## Origin dependence of rotatory strengths in the length and velocity forms

**Conventions.** Atomic units are used ($\hbar=e=m_e=4\pi\varepsilon_0=1$), and the electron has charge $-1$. The nuclei are fixed. The $N$ electrons have the spin-free Hamiltonian $H=\tfrac12\sum_j\mathbf p_j^2+U$, where $U$ is a real function of their positions. With $\mathbf r=\sum_j\mathbf r_j$, $\mathbf p=\sum_j\mathbf p_j$ and $\mathbf L=\sum_j\mathbf r_j\times\mathbf p_j$, the electric and magnetic dipole operators are

$$\boldsymbol\mu=-\mathbf r,\qquad \mathbf m=-\tfrac12\mathbf L .$$

The ground state $|0\rangle$ and the excited states $|n\rangle$ are real, orthonormal eigenfunctions of $H$, either in the full Hilbert space or within a finite real basis. The excitation energies $\omega_n=E_n-E_0$ are positive. The basis functions are smooth and rapidly decaying, they are attached to the molecule, and they depend neither on the coordinate origin nor on any applied field.

Between real functions, $\mathbf r$ has real symmetric matrix elements, while $\mathbf p$ and $\mathbf L$ have imaginary antisymmetric ones. Each transition is therefore described by three real vectors,

$$\langle n|\mathbf r|0\rangle=\mathbf q_n,\qquad \langle n|\mathbf p|0\rangle=i\,\mathbf g_n,\qquad \langle n|\mathbf L|0\rangle=i\,\boldsymbol\ell_n . \tag{1}$$

The rotatory strength in the length form is defined as

$$R_n^{\rm L}=\operatorname{Im}\,\langle0|\boldsymbol\mu|n\rangle\cdot\langle n|\mathbf m|0\rangle=\tfrac12\,\mathbf q_n\cdot\boldsymbol\ell_n . \tag{2}$$

### Problem 1. Moving the origin

Move the origin to the point $\mathbf a$. Find the changes of $\mathbf m$ and $R_n^{\rm L}$, and the condition under which $R_n^{\rm L}$ is the same for every origin.

**Solution.** Measured from the new origin, the positions are $\mathbf r_j-\mathbf a$, and the momenta are unchanged. Hence

$$\boldsymbol\mu(\mathbf a)=\boldsymbol\mu+N\mathbf a,\qquad \mathbf m(\mathbf a)=\mathbf m+\tfrac12\,\mathbf a\times\mathbf p .$$

The constant $N\mathbf a$ has no matrix element between orthogonal states. Thus $\mathbf q_n$ and $\mathbf g_n$ keep their values, while

$$\boldsymbol\ell_n(\mathbf a)=\boldsymbol\ell_n-\mathbf a\times\mathbf g_n . \tag{3}$$

Insert this in (2) and permute the triple product:

$$\begin{aligned}R_n^{\rm L}(\mathbf a)-R_n^{\rm L}(\mathbf 0)&=\tfrac12\operatorname{Im}\,\langle0|\boldsymbol\mu|n\rangle\cdot\big(\mathbf a\times\langle n|\mathbf p|0\rangle\big)\\&=-\tfrac12\,\mathbf q_n\cdot(\mathbf a\times\mathbf g_n)=\tfrac12\,\mathbf a\cdot(\mathbf q_n\times\mathbf g_n).\end{aligned} \tag{4}$$

The change vanishes for every $\mathbf a$ if and only if $\mathbf q_n\times\mathbf g_n=\mathbf 0$, that is, if the two vectors are collinear or one of them is zero. Otherwise $R_n^{\rm L}$ varies linearly with $\mathbf a$ and takes every real value. It then changes sign across a plane perpendicular to $\mathbf q_n\times\mathbf g_n$.

### Problem 2. The hypervirial relation and its defect

Let $P$ project on the basis, and put $Q=1-P$. Relate $\mathbf g_n$ to $\mathbf q_n$, and identify the part of the basis error that causes the origin dependence.

**Solution.** The potential commutes with $\mathbf r$, and the kinetic energy gives $[H,\mathbf r]=-i\mathbf p$. Therefore $\mathbf g_n=\langle n|H\mathbf r-\mathbf rH|0\rangle$. Insert $P+Q$ between the two operators in each term. The states are eigenvectors of $PHP$, so $\langle n|HP=E_n\langle n|$ and $PH|0\rangle=E_0|0\rangle$. This gives

$$\mathbf g_n=\omega_n\mathbf q_n+\boldsymbol\delta_n,\qquad \boldsymbol\delta_n=\langle n|HQ\,\mathbf r-\mathbf r\,QH|0\rangle . \tag{5}$$

In the full space $Q=0$, the defect $\boldsymbol\delta_n$ vanishes, and (5) becomes the hypervirial relation

$$\langle n|\mathbf p|0\rangle=i\omega_n\langle n|\mathbf r|0\rangle . \tag{6}$$

In a finite basis, substitution of (5) in (4) gives

$$R_n^{\rm L}(\mathbf a)-R_n^{\rm L}(\mathbf 0)=\tfrac12\,\mathbf a\cdot(\mathbf q_n\times\boldsymbol\delta_n). \tag{7}$$

The origin dependence comes from the component of the defect perpendicular to $\mathbf q_n$. Relation (6) is sufficient for invariance, but it is not necessary: a defect parallel to $\mathbf q_n$ violates (6) and still makes (7) vanish.

### Problem 3. The velocity form

Define the velocity form $R_n^{\rm V}$ by replacing $\mathbf q_n$ in (2) with $\mathbf g_n/\omega_n$. Show that it is independent of the origin in any basis, and find its difference from the length form.

**Solution.** Since $\langle0|\mathbf p|n\rangle=-i\mathbf g_n$, the replacement gives

$$R_n^{\rm V}=\frac{\mathbf g_n\cdot\boldsymbol\ell_n}{2\omega_n}=\frac{\langle0|\mathbf p|n\rangle\cdot\langle n|\mathbf L|0\rangle}{2\omega_n}. \tag{8}$$

By (3), a shift of origin adds $-\mathbf g_n\cdot(\mathbf a\times\mathbf g_n)/2\omega_n$. A triple product with two equal vectors is zero, so $R_n^{\rm V}$ is invariant whatever the defect. From (5),

$$R_n^{\rm V}-R_n^{\rm L}(\mathbf a)=\frac{\boldsymbol\delta_n\cdot\boldsymbol\ell_n(\mathbf a)}{2\omega_n}.$$

The two forms agree when (6) holds. If instead $\mathbf g_n=\kappa\,\omega_n\mathbf q_n$ with a number $\kappa\neq1$, both are independent of the origin, and yet $R_n^{\rm V}=\kappa R_n^{\rm L}$. Origin independence therefore does not imply that the two forms agree.

### Problem 4. Invariance by symmetry

Let the molecule and its basis have the symmetry $C_2$ or $D_2$. Take the ground state to be totally symmetric and each excited state to belong to an irreducible representation. What does symmetry require of the shift (4)?

**Solution.** Under a twofold rotation the state $|n\rangle$ is multiplied by $\eta=\pm1$. Both $\mathbf r$ and $\mathbf p$ transform as vectors: the component along the axis is even, and the perpendicular components are odd. A matrix element vanishes unless the product of the signs of its three factors is $+1$. Hence $\mathbf q_n$ and $\mathbf g_n$ both lie along the axis if $\eta=+1$, and both lie in the plane perpendicular to it if $\eta=-1$.

In $C_2$, a state with $\eta=+1$ thus has an invariant $R_n^{\rm L}$. For $\eta=-1$, symmetry does not fix the angle between the two vectors, but their cross product points along the axis. The shift (4) then depends on the component of $\mathbf a$ along the axis and on no other.

In $D_2$ there are three perpendicular twofold axes, and the product of the three rotations is the identity, so $\eta_x\eta_y\eta_z=1$. Either all three signs are $+1$, and both vectors vanish, or one sign is $+1$, and both vectors lie along that axis. In $D_2$, every $R_n^{\rm L}$ is therefore independent of the origin, however small the symmetric basis is.

### Problem 5. The trace of $G'$ and the static limit

For a real frequency $\omega>0$ different from every $\omega_n$, define the linear response function

$$\langle\!\langle O;O'\rangle\!\rangle_\omega=-\sum_{n\neq0}\left[\frac{\langle0|O|n\rangle\langle n|O'|0\rangle}{\omega_n-\omega}+\frac{\langle0|O'|n\rangle\langle n|O|0\rangle}{\omega_n+\omega}\right]. \tag{9}$$

The optical rotation tensor in the length form is $G'^{\,\rm L}_{\alpha\beta}=\operatorname{Im}\langle\!\langle\mu_\alpha;m_\beta\rangle\!\rangle_\omega$. The velocity form of its trace is defined by

$$\operatorname{Tr}G'^{\,\rm V}=-\frac{\Phi(\omega)}{\omega},\qquad \Phi(\omega)=\sum_\alpha\langle\!\langle p_\alpha;m_\alpha\rangle\!\rangle_\omega .$$

Express both traces through rotatory strengths and show that they agree in the full space. Then construct an expression that is independent of the origin and tends to zero as $\omega\to0$ in any finite basis.

**Solution.** For $\boldsymbol\mu$ and $\mathbf m$, the two numerators in (9), summed over Cartesian components, are $iR_n^{\rm L}$ and $-iR_n^{\rm L}$. Hence

$$\operatorname{Tr}G'^{\,\rm L}=-2\omega\sum_n\frac{R_n^{\rm L}}{\omega_n^2-\omega^2}. \tag{10}$$

This vanishes as $\omega\to0$. By (4), a shift of origin adds $-\omega\,\mathbf a\cdot\sum_n(\mathbf q_n\times\mathbf g_n)/(\omega_n^2-\omega^2)$ to it.

For $\mathbf p$ and $\mathbf m$, both numerators equal $-\tfrac12\mathbf g_n\cdot\boldsymbol\ell_n=-\omega_nR_n^{\rm V}$, so

$$\Phi(\omega)=2\sum_n\frac{\omega_n^2R_n^{\rm V}}{\omega_n^2-\omega^2},\qquad \Phi(0)=2\sum_nR_n^{\rm V}. \tag{11}$$

Writing $\omega_n^2=(\omega_n^2-\omega^2)+\omega^2$ in the numerator separates the trace into two parts:

$$\operatorname{Tr}G'^{\,\rm V}=-\frac{\Phi(0)}{\omega}-2\omega\sum_n\frac{R_n^{\rm V}}{\omega_n^2-\omega^2}. \tag{12}$$

In the full space $R_n^{\rm V}=R_n^{\rm L}$, and closure, with the continuum included in the sum, gives

$$\sum_{n\neq0}R_n^{\rm L}=\operatorname{Im}\big[\langle0|\boldsymbol\mu\cdot\mathbf m|0\rangle-\langle0|\boldsymbol\mu|0\rangle\cdot\langle0|\mathbf m|0\rangle\big]=0 .$$

The first term in the bracket is real because $\mu_\alpha$ commutes with $m_\alpha$, which makes $\boldsymbol\mu\cdot\mathbf m$ Hermitian. The second is zero because the matrix of $\mathbf m$ is antisymmetric. Thus $\Phi(0)=0$, and (12) reduces to (10).

This argument used both the hypervirial relation and completeness, and a finite basis guarantees neither. If $\Phi(0)\neq0$, the trace (12) diverges as $1/\omega$ at low frequency. Subtracting the static limit of $\Phi$ defines the modified velocity form,

$$\operatorname{Tr}G'^{\,\rm MV}=-\frac{\Phi(\omega)-\Phi(0)}{\omega}=-2\omega\sum_n\frac{R_n^{\rm V}}{\omega_n^2-\omega^2}. \tag{13}$$

It is independent of the origin by Problem 3, it vanishes as $\omega\to0$, and it equals (10) in the full space. The subtraction leaves the residues at the excitation energies unchanged.

### Problem 6. One transition in time-dependent density functional theory

A closed-shell Kohn–Sham system has one doubly occupied orbital $\varphi_1$ and one empty orbital $\varphi_2$, both real, with the energy gap $\Delta>0$. The exchange–correlation kernel $f_{\rm xc}$ is the frequency-independent second derivative of a functional of the density. The coupling is

$$\Lambda=\iint\varphi_1(\mathbf r)\varphi_2(\mathbf r)\left[\frac1{|\mathbf r-\mathbf r'|}+f_{\rm xc}(\mathbf r,\mathbf r')\right]\varphi_1(\mathbf r')\varphi_2(\mathbf r')\,d^3r\,d^3r',$$

with $\Delta+4\Lambda>0$. From here on $\mathbf r$ is the position of one electron. Casida's equations for the singlet excitation $n=e$ are

$$(\Delta+2\Lambda)X+2\Lambda Y=\omega_eX,\qquad 2\Lambda X+(\Delta+2\Lambda)Y=-\omega_eY,$$

with $X^2-Y^2=1$. The response function has the form (9), with $\langle e|O|0\rangle=\sqrt2\,(XO_{21}+YO_{12})$ and $O_{21}=\langle\varphi_2|O|\varphi_1\rangle$. Express both rotatory strengths through orbital matrix elements.

**Solution.** The sum and the difference of the two equations are

$$(\Delta+4\Lambda)(X+Y)=\omega_e(X-Y),\qquad \Delta\,(X-Y)=\omega_e(X+Y).$$

Together with $(X+Y)(X-Y)=1$ they give

$$\omega_e=\sqrt{\Delta(\Delta+4\Lambda)},\qquad X+Y=\sqrt{\Delta/\omega_e},\qquad X-Y=\sqrt{\omega_e/\Delta}. \tag{14}$$

In parallel with (1), define the real orbital vectors

$$\mathbf q_{21}=\langle\varphi_2|\mathbf r|\varphi_1\rangle,\qquad \mathbf g_{21}=-\langle\varphi_2|\nabla|\varphi_1\rangle,\qquad \boldsymbol\ell_{21}=-\langle\varphi_2|\mathbf r\times\nabla|\varphi_1\rangle .$$

A symmetric operator acquires the factor $\sqrt2\,(X+Y)$ and an antisymmetric one the factor $\sqrt2\,(X-Y)$. Therefore

$$\mathbf q_e=\sqrt{\frac{2\Delta}{\omega_e}}\,\mathbf q_{21},\qquad \mathbf g_e=\sqrt{\frac{2\omega_e}{\Delta}}\,\mathbf g_{21},\qquad \boldsymbol\ell_e=\sqrt{\frac{2\omega_e}{\Delta}}\,\boldsymbol\ell_{21}.$$

These vectors obey (3), so (4), (8) and (10)–(13) apply to them. The rotatory strengths are

$$R_e^{\rm L}(\mathbf a)=\mathbf q_{21}\cdot\boldsymbol\ell_{21}+\mathbf a\cdot(\mathbf q_{21}\times\mathbf g_{21}),\qquad R_e^{\rm V}=\frac{\mathbf g_{21}\cdot\boldsymbol\ell_{21}}{\Delta}. \tag{15}$$

For a single transition, the coupling $\Lambda$ moves the excitation energy and cancels from both rotatory strengths. The hypervirial relation $\mathbf g_e=\omega_e\mathbf q_e$ is equivalent to $\mathbf g_{21}=\Delta\,\mathbf q_{21}$.

### Problem 7. Twisted ethylene in a minimal basis: the transition vectors

Model the π system of twisted ethylene by its minimal basis, one p function on each carbon atom. The other electrons are frozen and enter through $\Delta$ and $\Lambda$. Atoms A and B lie at $\mp\mathbf D/2$, with $\mathbf D=d\,\mathbf e_z$ and the upper sign for A. The normalised basis functions are

$$\chi_{\rm A,B}=\mathcal N\;\mathbf n_{\rm A,B}\cdot(\mathbf r\pm\mathbf D/2)\,e^{-\zeta|\mathbf r\pm\mathbf D/2|^2},\qquad \mathcal N^2=4\zeta\,(2\zeta/\pi)^{3/2},$$

with the unit vectors

$$\mathbf n_{\rm A,B}=\left(\cos\tau\cos\tfrac\theta2,\ \mp\cos\tau\sin\tfrac\theta2,\ \mp\sin\tau\right),\qquad |\theta|<\tfrac\pi2,\quad 0\le\tau<\tfrac\pi2 .$$

For $\tau=0$, each CH₂ group lies in the plane through the bond perpendicular to its vector $\mathbf n$. The angle $\theta$ is the twist between these planes, positive for a right-handed screw, and the symmetry is $D_2$. A tilt $\tau>0$ of both p axes models a bending of the two groups out of these planes. It lowers the symmetry to $C_2$, with the twofold axis along $x$.

Take the combination of $\chi_{\rm A}$ and $\chi_{\rm B}$ that is even about this axis as the occupied orbital. Find $\mathbf q_{21}$, $\mathbf g_{21}$ and $\boldsymbol\ell_{21}$, with the origin at the bond midpoint.

**Solution.** The rotation about $x$ interchanges $\chi_{\rm A}$ and $\chi_{\rm B}$, so symmetry fixes the π and π* orbitals:

$$\varphi_1=\frac{\chi_{\rm A}+\chi_{\rm B}}{\sqrt{2(1+S)}},\qquad \varphi_2=\frac{\chi_{\rm B}-\chi_{\rm A}}{\sqrt{2(1-S)}},\qquad S=\langle\chi_{\rm A}|\chi_{\rm B}\rangle .$$

Put $W=\sqrt{1-S^2}$. For the symmetric operator $\mathbf r$, the two cross terms cancel, and the diagonal terms are the atomic positions. For the antisymmetric operators, the diagonal terms vanish and the cross terms add. Thus

$$\mathbf q_{21}=\frac12\,\frac{\mathbf D}{W},\qquad \mathbf g_{21}=\frac{\langle\chi_{\rm A}|\nabla|\chi_{\rm B}\rangle}{W},\qquad \boldsymbol\ell_{21}=\frac{\langle\chi_{\rm A}|\mathbf r\times\nabla|\chi_{\rm B}\rangle}{W}.$$

The product of the two exponentials is $s\,e^{-2\zeta r^2}$, with $s=e^{-\zeta d^2/2}$. Each two-centre integral is therefore $4\zeta s$ times the average of a polynomial over a normalised Gaussian. The odd moments of this Gaussian vanish, and its second moments are $\delta_{\alpha\beta}/4\zeta$. For arbitrary unit vectors the overlap is

$$S=s\,\big[\mathbf n_{\rm A}\cdot\mathbf n_{\rm B}-\zeta(\mathbf n_{\rm A}\cdot\mathbf D)(\mathbf n_{\rm B}\cdot\mathbf D)\big].$$

The gradient of $\chi_{\rm B}$ is minus its derivative with respect to the position of B. Hence

$$\langle\chi_{\rm A}|\nabla|\chi_{\rm B}\rangle=-\frac{\partial S}{\partial\mathbf D}=\zeta S\,\mathbf D+\zeta s\,\big[(\mathbf n_{\rm B}\cdot\mathbf D)\,\mathbf n_{\rm A}+(\mathbf n_{\rm A}\cdot\mathbf D)\,\mathbf n_{\rm B}\big].$$

The operator $\mathbf r\times\nabla$ turns the polynomial factor of $\chi_{\rm B}$ into $\mathbf r\times\mathbf n_{\rm B}+\zeta\,(\mathbf r\times\mathbf D)\,\mathbf n_{\rm B}\cdot(\mathbf r-\mathbf D/2)$. Multiplying by $\mathbf n_{\rm A}\cdot(\mathbf r+\mathbf D/2)$ and averaging gives

$$\langle\chi_{\rm A}|\mathbf r\times\nabla|\chi_{\rm B}\rangle=s\,\Big\{\mathbf n_{\rm A}\times\mathbf n_{\rm B}+\tfrac\zeta2\big[(\mathbf n_{\rm A}\cdot\mathbf D)\,\mathbf n_{\rm B}-(\mathbf n_{\rm B}\cdot\mathbf D)\,\mathbf n_{\rm A}\big]\times\mathbf D\Big\}.$$

For the given vectors, write

$$\gamma=\mathbf n_{\rm A}\cdot\mathbf n_{\rm B}=\cos^2\tau\cos\theta-\sin^2\tau,\qquad S=s\,(\gamma+\zeta d^2\sin^2\tau).$$

The three transition vectors are then

$$\begin{aligned}\mathbf q_{21}&=\frac12\,\frac{d}{W}\,(0,\ 0,\ 1),\\ \mathbf g_{21}&=\frac{\zeta d}{W}\left(0,\ -s\sin2\tau\sin\tfrac\theta2,\ S-2s\sin^2\tau\right),\\ \boldsymbol\ell_{21}&=\frac{s}{W}\left(0,\ \big(\tfrac12\zeta d^2-1\big)\sin2\tau\cos\tfrac\theta2,\ \cos^2\tau\sin\theta\right).\end{aligned} \tag{16}$$

All three are perpendicular to the $x$ axis, and at $\tau=0$ all three lie along the bond. The directions of $\mathbf q_{21}$ and $\mathbf g_{21}$ are those required by Problem 4.

### Problem 8. Twisted ethylene: rotatory strengths and optical rotation

Find both rotatory strengths of the π → π* transition, and the three forms of $\operatorname{Tr}G'$. Use the assumed model parameters $d$ = 2.5 bohr, $\zeta$ = 0.4 bohr⁻², $\Delta$ = 0.15 hartree and $\Lambda$ = 0.05 hartree, taken to be the same with and without tilt. Evaluate the results at $\theta$ = 30° and $\omega$ = 0.08 hartree, for $\tau=0$ and for $\tau$ = 15°. Place the origin at the bond midpoint and at $a_x=\pm b$, with $b$ = 5 bohr.

**Solution.** From (16), the cross product is

$$\mathbf q_{21}\times\mathbf g_{21}=\frac12\,\frac{\zeta d^2s}{W^2}\,\sin2\tau\sin\tfrac\theta2\;\mathbf e_x .$$

In $\mathbf g_{21}\cdot\boldsymbol\ell_{21}$, use $\sin^22\tau\,\sin\tfrac\theta2\cos\tfrac\theta2=2\sin^2\tau\cos^2\tau\sin\theta$. The two terms then share the factor $\zeta ds\cos^2\tau\sin\theta/W^2$, which multiplies $S-s\zeta d^2\sin^2\tau=s\gamma$. Equation (15) becomes

$$R_e^{\rm L}(\mathbf a)=\frac12\,\frac{d\,s}{W^2}\left[\cos^2\tau\sin\theta+\zeta d\,a_x\sin2\tau\sin\tfrac\theta2\right], \tag{17}$$

$$R_e^{\rm V}=\frac{\zeta d\,s^2\gamma\,\cos^2\tau\sin\theta}{\Delta\,W^2}=\kappa\,R_e^{\rm L}(\mathbf 0),\qquad \kappa=\frac{2\zeta s\gamma}{\Delta}. \tag{18}$$

Both are odd in $\theta$: they vanish without twist and have opposite signs for mirror-image twists. Equation (14) gives $\omega_e$ = 0.229 hartree. The table follows from (17), (18) and (10)–(13). Its entries are in atomic units and are properties of the model.

| Quantity | $\tau=0$ ($D_2$) | $\tau$ = 15° ($C_2$) |
|---|---|---|
| $S$ | 0.248 | 0.260 |
| $R_e^{\rm L}$ at the midpoint | 0.191 | 0.179 |
| $\partial R_e^{\rm L}/\partial a_x$ | 0 | 0.0497 |
| $R_e^{\rm L}$ at $a_x=+b$ | 0.191 | 0.428 |
| $R_e^{\rm L}$ at $a_x=-b$ | 0.191 | −0.0694 |
| $R_e^{\rm V}$, any origin | 0.253 | 0.203 |
| $\operatorname{Tr}G'^{\,\rm L}$ at the midpoint | −0.662 | −0.622 |
| $\operatorname{Tr}G'^{\,\rm L}$ at $a_x=-b$ | −0.662 | 0.241 |
| $\Phi(0)$ | 0.505 | 0.406 |
| $\operatorname{Tr}G'^{\,\rm V}$, any origin | −7.19 | −5.78 |
| $\operatorname{Tr}G'^{\,\rm MV}$, any origin | −0.876 | −0.704 |

*Pure twist.* At $\tau=0$, (16) gives $\mathbf g_{21}=2\zeta S\,\mathbf q_{21}$. The hypervirial relation would require a gap $\Delta=2\zeta S$ = 0.198 hartree, which differs from the assumed one. The defect is parallel to $\mathbf q_{21}$, so the length form is independent of the origin although (6) fails. The failure shows instead in the ratio of the velocity form to the length form, $\kappa$ = 1.32.

*Twist with tilt.* For $\tau>0$ and $\theta\neq0$, the vector $\mathbf g_{21}$ acquires a $y$ component, while $\mathbf q_{21}$ stays along the bond. The length form then depends on the position of the origin along the twofold axis. By (17), it passes through zero at

$$a_x=-\frac{\cos(\theta/2)}{\zeta d\,\tan\tau},$$

which is −3.60 bohr for the values above. The origin $a_x=-b$ lies beyond this point, so $R_e^{\rm L}$ and $\operatorname{Tr}G'^{\,\rm L}$ have there the signs opposite to those at the midpoint, for one and the same molecular geometry. The velocity form keeps the value 0.203 at every origin.

The plot below shows both rotatory strengths against the origin position $a_x$ at $\theta$ = 30°, for the pure twist and for the tilt $\tau$ = 15°, with the model parameters of the table. Only the length form of the tilted molecule depends on the origin: it is a straight line that changes sign at $a_x$ = −3.60 bohr. For the pure twist both forms are constant, yet they differ by the factor $\kappa$ = 1.32.

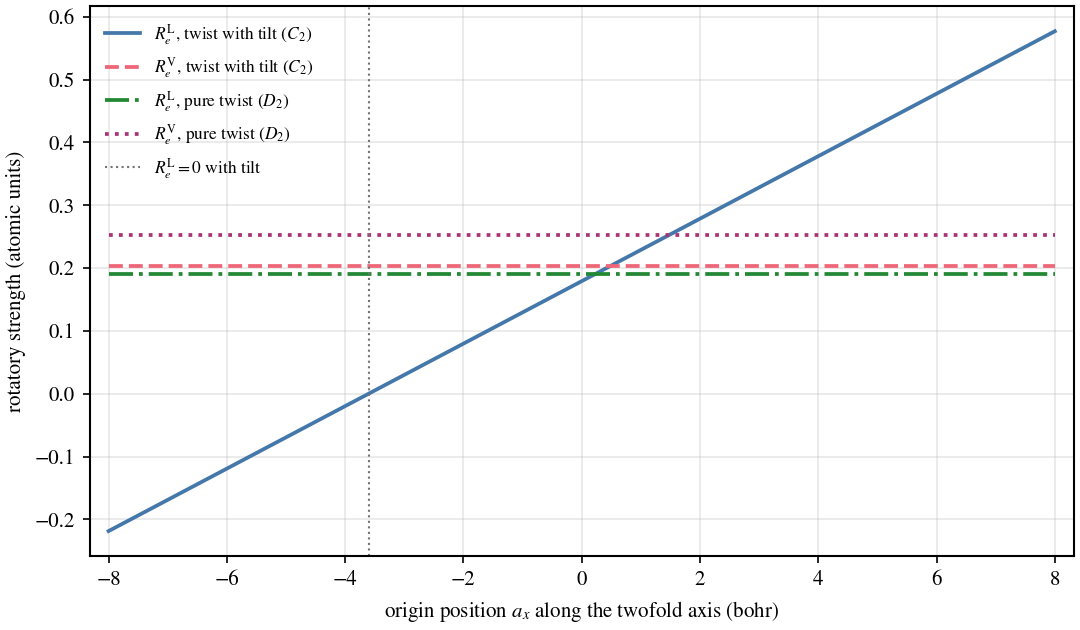

*Static limit.* The basis supports a single transition, so $\Phi(0)=2R_e^{\rm V}$, which is nonzero at both geometries. Equations (11) and (13) give

$$\frac{\operatorname{Tr}G'^{\,\rm V}}{\operatorname{Tr}G'^{\,\rm MV}}=\frac{\omega_e^2}{\omega^2}.$$

This ratio is 8.20 at the chosen frequency and grows without bound as $\omega\to0$. It persists if the gap of the purely twisted model is set to $2\zeta S$. In that case (6) holds and $R_e^{\rm V}=R_e^{\rm L}$, but there is no second transition to cancel $R_e^{\rm V}$ in the sum $\Phi(0)$. At every nonresonant frequency, the unsubtracted velocity form then equals the length form multiplied by $\omega_e^2/\omega^2$, whereas the subtracted form (13) coincides with the length form.